Student: Two off transistors in series should leak less than one. By what factor, and where does the node between them settle?

Lecturer: Take two equal n-channel devices in series, both gates and the common body at ground, and the supply V across the pair. Let Vx be the voltage of the middle node, d the coefficient of drain-induced barrier lowering, n the slope factor, and φ = kT/q the thermal voltage, with q the positive elementary charge. There is no body effect, and Vx is much larger than φ. The results to derive are

  Vx = d V / (1 + 2d)

  S = I₁/I₂ = exp[ d V (1 + d) / ((1 + 2d) n φ) ]

I₁ is the leakage of one off device across the full supply, and I₂ is the leakage of the pair.

Student: Two equal resistors in series halve the current. Why should an exponential appear here?

Lecturer: Because the node voltage acts on barriers. In subthreshold, a device with gate-source voltage VGS and drain-source voltage VDS carries

  I = I₀ exp[(VGS + d VDS)/(nφ)] · F(VDS),  F(VDS) = 1 − exp(−VDS/φ)

The prefactor I₀ contains the threshold voltage at vanishing drain bias. The term d VDS says that the drain lowers the threshold by d volts per volt. Equal devices share I₀, d and n, and no body effect means that I₀ does not depend on the source-body voltage.

Student: Then derive it from that law.

FIRST ROUTE: BALANCE OF CURRENTS

Lecturer: First list the voltages. The upper device has its source at Vx, so

  upper: VGS = −Vx,  VDS = V − Vx
  lower: VGS = 0,   VDS = Vx

No other current enters the middle node, and in the steady state its charge is constant. The two channel currents are therefore equal:

  exp[(−Vx + d(V − Vx))/(nφ)] · F(V − Vx) = exp[d Vx/(nφ)] · F(Vx)

Student: That has Vx both inside and outside the exponentials. How do you solve it?

Lecturer: With Vx much larger than φ, replace F(Vx) by 1. Replace F(V − Vx) by 1 as well.

Student: The premise speaks of Vx. What entitles you to the second replacement?

Lecturer: The solution will have to confirm it. With both factors equal to 1, the exponents must agree:

  −Vx + dV − d Vx = d Vx
  dV = (1 + 2d) Vx
  Vx = d V/(1 + 2d)

The upper device then has

  V − Vx = (1 + d) V/(1 + 2d) = [(1 + d)/d] Vx

This is larger than Vx for every positive d. If Vx is much larger than φ, so is V − Vx, and so is V itself.

Student: Why does 2d appear in the denominator, and not d?

Lecturer: Raising the node by a small voltage takes drain bias from the upper device and gives it to the lower one. Each change contributes d. The gate-source voltage of the upper device contributes the 1.

Student: And the leakage?

Lecturer: Read it from the lower device, whose gate-source voltage is zero:

  I₂ = I₀ exp[d Vx/(nφ)]

One off device across the full supply also has zero gate-source voltage, but its drain is at V:

  I₁ = I₀ exp[d V/(nφ)]

Divide:

  S = exp[d(V − Vx)/(nφ)] = exp[d V (1 + d)/((1 + 2d) n φ)]

Student: You credited everything to the lower device. Doesn't the negative gate-source voltage of the upper one count too?

Lecturer: It gives the same factor, read from the other side. Compared with the single device, the upper one loses Vx of gate-source voltage and Vx of drain-source voltage. Its exponent falls by (1 + d)Vx/(nφ). Insert Vx, and (1 + d)Vx = d(V − Vx). The current passes through both devices in turn, so the two readings describe one reduction and must not be multiplied.

SECOND ROUTE: FROM A SYMMETRIC STATE, BY SMALL STEPS

Student: I would have guessed Vx = V/2, since the devices are equal. Can symmetry be used at all?

Lecturer: Yes, if you first make the bias symmetric. Let the gate of the upper device have an adjustable voltage VG, and leave the lower gate at ground. Start with VG = V/2 and try Vx = V/2. Then both devices have VGS = 0 and VDS = V/2. They are equal devices with equal bias, so their currents agree, whatever the form of the current law.

Student: Could another node voltage also balance them?

Lecturer: Let the current increase with VGS and with VDS. A higher node voltage lowers both voltages of the upper device and raises the drain voltage of the lower one. One current falls while the other rises, so they can cross once at most. The symmetric state is the solution.

Student: But that isn't the stack you promised. Its upper gate is not at ground.

Lecturer: So lower VG from V/2 to 0 and follow the node. Define two conductances:

  gm = ∂I/∂VGS at fixed VDS
  gd = ∂I/∂VDS at fixed VGS

The slope factor and the barrier-lowering coefficient are defined here by the relative sensitivities

  gm/I = 1/(nφ),  gd/I = d/(nφ)

Since both devices carry the same current I, they have the same gm and the same gd. For a small change dVG of the upper gate voltage, the node moves by dVx, and the supply stays fixed. Then

  upper: dI = gm(dVG − dVx) − gd dVx
  lower: dI = gd dVx

Equate the two:

  gm dVG = (gm + 2gd) dVx
  dVx/dVG = gm/(gm + 2gd) = 1/(1 + 2d)

Student: Is that slope the same all the way down?

Lecturer: It contains d alone, and d is constant by premise. Integrate from the symmetric state:

  Vx(VG) = V/2 − (V/2 − VG)/(1 + 2d) = (dV + VG)/(1 + 2d)

At VG = 0 this is Vx = d V/(1 + 2d).

Student: You raised a gate to half the supply. Did the device leave subthreshold on the way?

Lecturer: Compute its gate-source voltage:

  VG − Vx = −d(V − 2VG)/(1 + 2d)

It runs from 0 at the start to −d V/(1 + 2d) at the end. It is never positive on this path, so the upper device is never driven harder by its gate than the single off device.

Student: And the factor S, without going back to the exponential law?

Lecturer: Add up relative changes of current. Call the current of the symmetric state Is. Along the path, the lower device gives

  d(ln I)/dVG = (gd/I)(dVx/dVG) = d/[(1 + 2d) nφ]

Here the d before a parenthesis or a variable in a derivative is the differential, and the d in the numerator on the right is the coefficient. The upper gate falls by V/2, hence

  ln(Is/I₂) = d V/[2(1 + 2d) nφ]

Now take one off device at VDS = V/2. It also carries Is. Raise its drain to V at zero gate-source voltage:

  ln(I₁/Is) = (d/(nφ)) · V/2 = d V/(2nφ)

The sum is

  ln S = (d V/(2nφ)) · [1 + 1/(1 + 2d)] = d V (1 + d)/[(1 + 2d) nφ]

The exponent agrees with the first route.

NUMBERS FOR A MODEL STACK

Student: Put in numbers. I want to see whether Vx really is large compared with φ.

Lecturer: Take a model of a planar 65 nm bulk stack at V = 1.2 V with d = 0.15. The temperature is 300 K, and the slope factor is an assumed n = 1.4. The values that follow belong to this model.

  thermal voltage φ: 25.9 mV
  middle node Vx: 138 mV
  ratio Vx/φ: 5.36
  suppression factor S: 81.4

Student: A ratio is not a proof. What did replacing the F factors by 1 cost?

Lecturer: Keep them. Let V* be the node voltage that balances the full law, and keep Vx for d V/(1 + 2d). The logarithm of the full balance is

  [dV − (1 + 2d)V*]/(nφ) = ln F(V*) − ln F(V − V*)

Set ε = exp(−Vx/φ). To first order in ε, ln F(V*) is −ε. The other logarithm is of order ε to the power (1 + d)/d, which exceeds 2 for d below 1, so it drops out. This leaves

  V* = Vx + nφε/(1 + 2d)

The node sits slightly higher. In the logarithm of the stack current, this shift adds dε/(1 + 2d), while F(V*) subtracts ε. The net change is −ε(1 + d)/(1 + 2d). The stack leaks less than the simple formula says, and S is multiplied by

  1 + ε(1 + d)/(1 + 2d)

A numerical solution of the full balance gives V* = 139 mV and a suppression factor of 81.8. The node is higher than the formula's value by 0.131 mV, and the factor is larger by 0.417 percent.

Student: The second route used gd/I = d/(nφ). Doesn't F change that sensitivity as well?

Lecturer: It does. Differentiating the full law gives

  gd/I = d/(nφ) + 1/{φ[exp(VDS/φ) − 1]}

What enters ln I is the integral of the extra term over VDS. From Vx to any higher voltage, that integral is less than −ln(1 − ε), which is 0.00473 here. The same small quantity ε governs both routes.

TESTING THE LIMITS OF THE FORMULA

Student: Then let me break it. For d = 0, your formula gives S = 1. Does a second off device do nothing?

Lecturer: For d = 0 the formula also gives Vx = 0, which contradicts the premise that Vx is much larger than φ. Return to the full balance. Take d = 0, n = 1 and V much larger than φ:

  exp(−Vx/φ) = 1 − exp(−Vx/φ)

So exp(−Vx/φ) = 1/2 and Vx = φ ln 2. The lower device carries I₀/2, and the single device carries I₀. The stack leaks half as much, and S = 2. The exponential formula belongs to the case where barrier lowering lifts the node well above φ.

Where does the formula part from the full balance as d decreases? The plot shows S from both, with V = 1.2 V, T = 300 K and n = 1.4 held fixed. The curves nearly coincide at the model's d = 0.15 and separate toward small d, where the formula falls to 1 but the full balance levels off at 1.79, a little below the 2 found for n = 1.

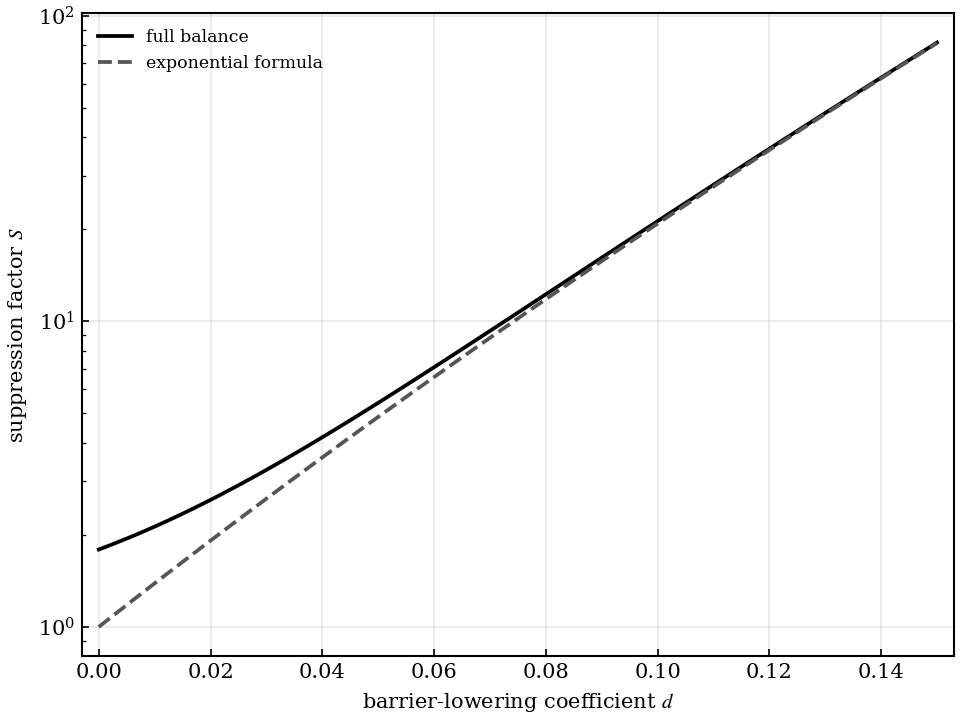

Student: Your setting is bulk, and the source of the upper device lies above the body. What if its threshold does rise?

Lecturer: Change that premise. Let the threshold rise by b times the source-body voltage. The lower device and the single device have source and body at the same voltage, so they are unchanged. The upper device gains an extra −b Vx in its exponent:

  −(1 + b)Vx + d(V − Vx) = d Vx
  Vx = d V/(1 + b + 2d)
  S = exp[ d V (1 + b + d)/((1 + b + 2d) nφ) ]

The node is lower, so the lower device loses more drain bias, and the suppression is stronger. With an assumed b = 0.2, the factor becomes 87.9, compared with 81.4 for b = 0. Setting b = 0 returns the original result.

Student: What happens when the circuit is hot?

Lecturer: Hold d, n and V fixed. Then Vx stays fixed and ln S is proportional to 1/T. At 380 K the model's factor is 32.2. The suppression is weaker because the same barrier difference is divided by a larger thermal voltage.

Student: And if the supply changes?

Lecturer: ln S is proportional to V, so doubling V squares S, with the other parameters fixed. The stack current itself follows

  I₂ = I₀ exp[ d² V/((1 + 2d) nφ) ]

The pair therefore responds to the supply like a single off device with barrier-lowering coefficient d²/(1 + 2d). That is 0.0173 for this stack, compared with 0.15 for one device.

Student: How does this enter the energy of a logic gate?

Lecturer: During an idle time t, a steady leakage I takes the energy E = V I t from the supply. Assume that the single off device leaks 10 nA at the full supply. In 1 ms it takes 12 pJ. Once its middle node has settled, the stack takes 0.147 pJ in the same time. At equal V and t, the energy ratio equals the current ratio S.

WHAT EACH ROUTE ASSUMES

Student: You reached one formula twice. Did the second route merely repeat the first?

Lecturer: Compare what each one needs. Both assume equal devices, no body effect, constant d and n, a steady state, and no current into the middle node except the two channel currents. Both need Vx much larger than φ.

The first route assumes the explicit exponential current law at the final bias. It equates two currents there and solves one linear equation. It needs no intermediate state and no conductances.

The second route assumes that current increases with VGS and VDS, which makes the symmetric starting state unique. It then assumes the two relative sensitivities, 1/(nφ) and d/(nφ), along the whole path. The lower device has VDS between the final Vx and V/2 on this path, and the upper device has VDS between V/2 and V − Vx. The single device is followed from V/2 to V. The prefactor I₀ never appears.

Student: So in one route I compare two exponents, and in the other I add up small changes from a state I know by symmetry.

Lecturer: Yes, and both give Vx = d V/(1 + 2d) and ln S = d V (1 + d)/[(1 + 2d) nφ].